\section*{Weibull slope reduction by local thickness fluctuations}

In the percolation model a gate oxide breaks down when stress-generated defects complete a path between the electrodes. A thin spot needs fewer defects than a thick one, and the earlier a failure occurs, the thinner the spot that causes it is on average. We derive the resulting loss of Weibull slope by two methods, state what each assumes, and evaluate it for a model SiO$_2$ film.

\subsection*{Model and conventions}

Divide an oxide of area $A$ into $N=A/a^2$ columns, each a stack of cubic cells of edge $a$. The local thickness in units of $a$ is the column height $h$. Both derivations start from four premises.

\emph{1. Defect generation.} Under constant stress each cell becomes defective independently of the others and stays defective. The probability that this has happened by time $t$ is
\begin{equation}
p(t)=(t/\tau)^{\alpha},\qquad 0<t\le\tau ,
\label{eq:p}
\end{equation}
with the same positive constants $\alpha$ and $\tau$ for every cell, whatever the height of its column. We abbreviate
\begin{equation}
L=|\ln p|=\alpha\ln(\tau/t),\qquad \frac{dL}{d\ln t}=-\alpha ,
\label{eq:L}
\end{equation}
so that early times correspond to large $L$.

\emph{2. Column failure.} A column fails when all its cells are defective; paths that cross between columns are not counted. For whole $h$ the failure probability is $p^h=e^{-Lh}$, and we adopt the same law for real $h$.

\emph{3. Weakest link.} The device breaks down when its first column fails.

\emph{4. Roughness.} The heights follow a Gaussian of mean $n=t_{\mathrm{ox}}/a$ and standard deviation $s=\sigma/a$, where $t_{\mathrm{ox}}$ is the mean thickness and $\sigma$ its rms fluctuation. Since $p^h$ would exceed one for negative $h$, we cut the Gaussian off at one cell, $h_0=1$, and renormalise it:
\begin{equation}
f(h)=\frac{1}{s\,\Phi(z_0)}\,\varphi\!\left(\frac{h-n}{s}\right),\qquad h\ge h_0,\qquad z_0=\frac{n-h_0}{s}.
\label{eq:f}
\end{equation}
Here $\varphi(u)=e^{-u^2/2}/\sqrt{2\pi}$ is the standard normal density and $\Phi$ is its cumulative distribution. The symbols $n$ and $s$ refer to the Gaussian before the cut.

Let $F(t)$ be the fraction of devices that have failed. The ordinate $W$ of the Weibull plot and the local slope $\beta$ are defined by
\begin{equation}
W=\ln[-\ln(1-F)],\qquad \beta=\frac{dW}{d\ln t}.
\label{eq:W}
\end{equation}
A flat oxide serves as the reference. It has $1-F=(1-p^n)^N$, so for $p^n\ll1$ its plot is the straight line $W=\ln N-nL$, with slope $\beta_0=\alpha n$.

\subsection*{First derivation: average the probability, then differentiate}

For this route, let the heights of different columns be independent. A column drawn at random has failed with probability
\begin{equation}
q=\int_{h_0}^{\infty}f(h)\,e^{-Lh}\,dh .
\label{eq:q}
\end{equation}
A device with given heights survives with probability $\prod_i(1-p^{h_i})$. The average of a product of independent factors is the product of their averages, so
\begin{equation}
1-F=(1-q)^N,\qquad W=\ln N+\ln[-\ln(1-q)].
\label{eq:product}
\end{equation}

To evaluate $q$, complete the square in the exponent of the integrand:
\begin{equation}
-\frac{(h-n)^2}{2s^2}-Lh=-\frac{(h-n_*)^2}{2s^2}-nL+\frac{s^2L^2}{2},\qquad n_*=n-s^2L .
\label{eq:square}
\end{equation}
The integrand is again a Gaussian of width $s$, with its centre moved down to $n_*$. Its distance from the cut, in standard deviations, is
\begin{equation}
z=\frac{n_*-h_0}{s}=z_0-sL .
\label{eq:z}
\end{equation}
With $u=(h-n_*)/s$, the remaining integral is that of $\varphi(u)$ from $-z$ to infinity, which equals $\Phi(z)$. Hence
\begin{equation}
q=p^n\exp\!\left[\frac{s^2(\ln p)^2}{2}\right]\frac{\Phi(z)}{\Phi(z_0)} .
\label{eq:qfull}
\end{equation}

Now take the logarithm and differentiate. Equation~\eqref{eq:L} and $dz/dL=-s$ give
\begin{equation}
\frac{d\ln q}{d\ln t}=-\alpha\frac{d\ln q}{dL}
=\alpha\left[n-s^2L+s\,\frac{\varphi(z)}{\Phi(z)}\right].
\label{eq:dlnq}
\end{equation}
The chain rule applied to Eq.~\eqref{eq:product} then yields
\begin{equation}
\beta=\alpha\,C(q)\left[n-s^2L+s\,\frac{\varphi(z)}{\Phi(z)}\right],\qquad
C(q)=\frac{q}{-(1-q)\ln(1-q)} .
\label{eq:betafull}
\end{equation}

Two conditions simplify these expressions. First, the inequalities $q\le-\ln(1-q)\le q/(1-q)$ place $C$ between $1$ and $1/(1-q)$, so $C\to1$ for $q\ll1$. Second, for $z\gg1$ the term $s\varphi(z)/\Phi(z)$ vanishes as $e^{-z^2/2}$, and the ratio $\Phi(z)/\Phi(z_0)$, which lies between $\Phi(z)$ and $1$, tends to one. What remains is
\begin{equation}
q\simeq p^n\exp\!\left[\frac{s^2(\ln p)^2}{2}\right],\qquad
\beta\simeq\alpha\left(n-s^2|\ln p|\right),
\label{eq:result}
\end{equation}
valid for
\begin{equation}
q\ll1,\qquad n-s^2|\ln p|-h_0\gg s .
\label{eq:valid}
\end{equation}
Roughness thus raises the column failure probability above $p^n$ and lowers the slope below $\alpha n$. Both changes grow towards early times.

\subsection*{Second derivation: balance equations for the failed columns}

This route finds the slope first and the probability afterwards, without evaluating a Gaussian integral. Let $m(h,t)\,dh$ be the expected number of failed columns per device with heights in an interval $dh$. Their expected total number $M$ and their mean height $\bar h$ are defined by
\begin{equation}
m=Nf(h)\,p^h,\qquad M=\int_{h_0}^{\infty}m\,dh,\qquad
\bar h=\frac{1}{M}\int_{h_0}^{\infty}h\,m\,dh .
\label{eq:m}
\end{equation}
For this route, take the number of failed columns in a device to be Poisson distributed. The device survives if that number is zero, so $1-F=e^{-M}$ and $W=\ln M$.

\emph{Balance in time.} A column fails when its last intact cell becomes defective. For whole $h$, the probability that just one cell is intact is $h\,p^{h-1}(1-p)$. An intact cell converts at the rate $\dot p/(1-p)$, where $\dot p=\alpha p/t$. The product of these factors, the failure probability per unit time, is $\alpha h\,p^h/t$, and premise 2 extends this expression to real $h$. Multiplying by $Nf(h)$ gives
\begin{equation}
\frac{\partial m}{\partial\ln t}=\alpha h\,m .
\label{eq:time}
\end{equation}
Integration over all heights gives $dM/d\ln t=\alpha\bar hM$, that is,
\begin{equation}
\beta=\frac{d\ln M}{d\ln t}=\alpha\bar h .
\label{eq:mean}
\end{equation}
The Weibull slope therefore measures the mean height of the columns that have failed.

\emph{Balance in height.} To find $\bar h$, consider how $m$ varies with $h$ at fixed time. The height distribution contributes $-(h-n)/s^2$ to the logarithmic derivative, and the failure probability contributes $-L$:
\begin{equation}
\frac{\partial m}{\partial h}=-\left(\frac{h-n}{s^2}+L\right)m .
\label{eq:height}
\end{equation}
Below the mean height the two terms compete, because thinner columns are rarer but fail more readily. They cancel at $h=n-s^2L=n_*$, where $m$ peaks if $n_*>h_0$.

Integrate Eq.~\eqref{eq:height} from $h_0$ to infinity. The left side gives $-m(h_0)$, since $m$ vanishes at infinity. The right side gives $-M[(\bar h-n)/s^2+L]$, by the definitions of $M$ and $\bar h$. Solving for the mean height,
\begin{equation}
\bar h=n-s^2L+\epsilon,\qquad \epsilon=\frac{s^2\,m(h_0)}{M}.
\label{eq:hbar}
\end{equation}

\emph{The boundary term.} Equation~\eqref{eq:height} implies $m(h)=m(n_*)\exp[-(h-n_*)^2/2s^2]$. With $z=(n_*-h_0)/s$ as before, $m(h_0)=m(n_*)e^{-z^2/2}$. For $z\ge1$ the interval from $n_*-s$ to $n_*+s$ lies above the cut, and within it $m\ge m(n_*)e^{-1/2}$. Therefore $M\ge2s\,m(n_*)e^{-1/2}$, and
\begin{equation}
0<\epsilon\le\frac{s}{2}\,e^{(1-z^2)/2}.
\label{eq:bound}
\end{equation}
For $z\gg1$ we may drop $\epsilon$, and Eqs.~\eqref{eq:mean} and \eqref{eq:hbar} give $\beta\simeq\alpha(n-s^2|\ln p|)$.

\emph{Recovering the probability.} By Eq.~\eqref{eq:L}, the time balance also reads $d\ln M/dL=-\bar h$. At $L=0$ every cell is defective, so $M=N$. Integrating from there,
\begin{equation}
\ln\frac{M}{N}=-\int_0^L\bar h(L')\,dL'\simeq-nL+\frac{s^2L^2}{2}.
\label{eq:recover}
\end{equation}
Because $z$ is larger at every $L'<L$, the omitted integral of $\epsilon$ is at most $L$ times the bound in Eq.~\eqref{eq:bound}. The ratio $M/N$ is the mean column failure probability $q$, so both parts of Eq.~\eqref{eq:result} have been obtained again.

\subsection*{What each route assumes}

\emph{Both routes} use the four premises. Heights are continuous, and the defect generation law does not depend on height, so the slope reduction derived here is a geometric effect. Both need $z\gg1$, meaning that the failed columns lie many standard deviations above the cut. Neither expands in $s^2L/n$: the reduction need not be a small fraction of $n$, provided Eq.~\eqref{eq:valid} holds.

\emph{The first route} assumes independent column heights in order to factorise the survival probability, and it uses the Gaussian form to complete the square. In return it gives Eq.~\eqref{eq:betafull} for any $N$, any $q$ between zero and one, and either sign of $z$. The conditions of Eq.~\eqref{eq:valid} enter at the last step.

\emph{The second route} needs no independence of heights to calculate $M$, because expectation values add whether or not the columns are correlated. Its statistical assumption is the Poisson law that links $M$ to $F$. Independent columns satisfy that law in the limit of large $N$ at fixed $M=Nq$, where $(1-q)^N\to e^{-M}$. Without it, $M$ still gives the bound $F\le M$, since the probability of at least one failed column cannot exceed their expected number.

The Gaussian form enters the second route through the height balance, whereas the time balance holds for any height distribution of finite variance. Differentiating $\bar h$ with the help of Eq.~\eqref{eq:time} gives
\begin{equation}
\frac{d\beta}{d\ln t}=\alpha^2\left(\overline{h^2}-\bar h^2\right),
\label{eq:curve}
\end{equation}
where the bars denote averages over the failed columns. The right side is positive for any distribution of nonzero width. Thus $\bar h$ rises with time and reaches the mean height of all columns at $t=\tau$. Under the Poisson law, any such roughness bends the Weibull plot upward and makes its slope smaller than that of a flat oxide of the same mean thickness. The Gaussian form fixes the size of the reduction as $\alpha s^2L$.

\subsection*{Slope and lifetime at a given area and failure fraction}

A reliability target specifies $A$ and $F$, so we eliminate $p$. Define $\Lambda=\ln N-W$. Under the conditions of Eq.~\eqref{eq:valid}, $q\simeq e^{-\Lambda}$ and
\begin{equation}
\Lambda=nL-\frac{s^2L^2}{2}.
\label{eq:Lambda}
\end{equation}
It follows that $n_*^2=n^2-2s^2\Lambda$. We take the positive root, because $n_*>h_0$:
\begin{equation}
\beta=\alpha n_*=\alpha\sqrt{n^2-2s^2\Lambda},\qquad L=\frac{2\Lambda}{n+n_*}.
\label{eq:design}
\end{equation}
A larger area and a lower failure fraction both increase $\Lambda$ and so reduce the slope.

A flat oxide reaches the same $\Lambda$ at $L_0=\Lambda/n$, at a time $t_0$. Equation~\eqref{eq:Lambda} gives $L-L_0=s^2L^2/2n$, so roughness shortens the lifetime by the factor
\begin{equation}
\frac{t}{t_0}=\exp\!\left(-\frac{s^2L^2}{2\alpha n}\right).
\label{eq:life}
\end{equation}

Now project from a test point T to a product point P of larger $\Lambda$, with differences $\Delta\Lambda$ and $\Delta L$ taken as P minus T. A straight line with the local test slope $\beta_{\mathrm T}$ predicts $\ln(t_{\mathrm{lin}}/t_{\mathrm T})=-\Delta\Lambda/\beta_{\mathrm T}$, whereas the model gives $\ln(t_{\mathrm P}/t_{\mathrm T})=-\Delta L/\alpha$. Equation~\eqref{eq:Lambda} relates the differences by $\Delta\Lambda=(\beta_{\mathrm T}/\alpha)\Delta L-s^2(\Delta L)^2/2$. Therefore
\begin{equation}
\frac{t_{\mathrm{lin}}}{t_{\mathrm P}}=\exp\!\left[\frac{s^2(\Delta L)^2}{2\beta_{\mathrm T}}\right]>1 ,
\label{eq:over}
\end{equation}
and the straight line overestimates the product lifetime.

\subsection*{Example: a model SiO$_2$ film}

Take $t_{\mathrm{ox}}=2$~nm, with one flat interface and one of rms roughness $\sigma=0.1$~nm, and with independent column heights. We use an assumed cell size $a=0.5$~nm and an assumed exponent $\alpha=0.4$, so the following numbers belong to the model and are not measured properties of SiO$_2$. Then $n=4.0$, $s=0.20$ and $\beta_0=1.60$. Equations~\eqref{eq:design} and \eqref{eq:life} give the following values.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$A$ & $F$ (\%) & $\Lambda$ & $L$ & $n_*$ & $\beta$ & $t/t_0$\\
\hline
$1\,\mu\mathrm{m}^2$ & $50$ & $15.6$ & $3.97$ & $3.84$ & $1.54$ & $0.82$\\
$1\,\mu\mathrm{m}^2$ & $1$ & $19.8$ & $5.08$ & $3.80$ & $1.52$ & $0.72$\\
$10\,\mathrm{mm}^2$ & $50$ & $31.7$ & $8.26$ & $3.67$ & $1.47$ & $0.43$\\
$10\,\mathrm{mm}^2$ & $0.01$ & $40.5$ & $10.71$ & $3.57$ & $1.43$ & $0.24$\\
\hline
\end{tabular}
\end{center}

All four rows satisfy Eq.~\eqref{eq:valid}. The largest column failure probability, in the first row, is $q=1.7 \times 10^{-7}$. The smallest distance from the cut, in the last row, is $z=12.9$.

Treat the first row as the test point and the last as the product point. The slope lies $4.0$\,\% below $\beta_0$ at the test point and $10.7$\,\% below it at the product point. There the failed columns have a mean thickness $an_*=1.79$~nm, which is $sL=2.1$ standard deviations below the mean of the film. The product lifetime is $0.24$ times that of the flat oxide, and by Eq.~\eqref{eq:over} a straight-line projection from the test point overestimates it by a factor of $1.80$.

The slope falls further below the flat-oxide value $\beta_0$ as $\Lambda$ grows, and the rougher the film, the faster it falls. The figure shows this by plotting Eq.~\eqref{eq:design} for $\sigma=0.05$, $0.1$ and $0.15$~nm, with $t_{\mathrm{ox}}=2$~nm, $a=0.5$~nm and $\alpha=0.4$ held fixed. Between the marked test and product points, $\beta$ drops from $1.54$ to $1.43$ for the film of the example, but from $1.45$ to $1.18$ for the roughest film.

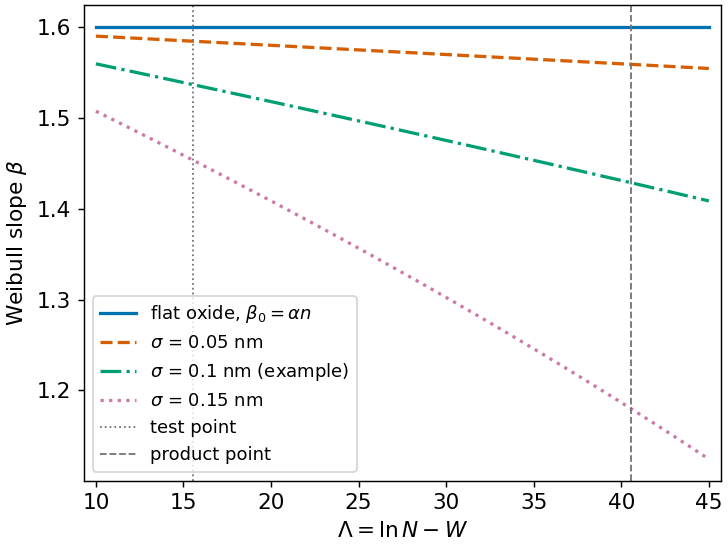

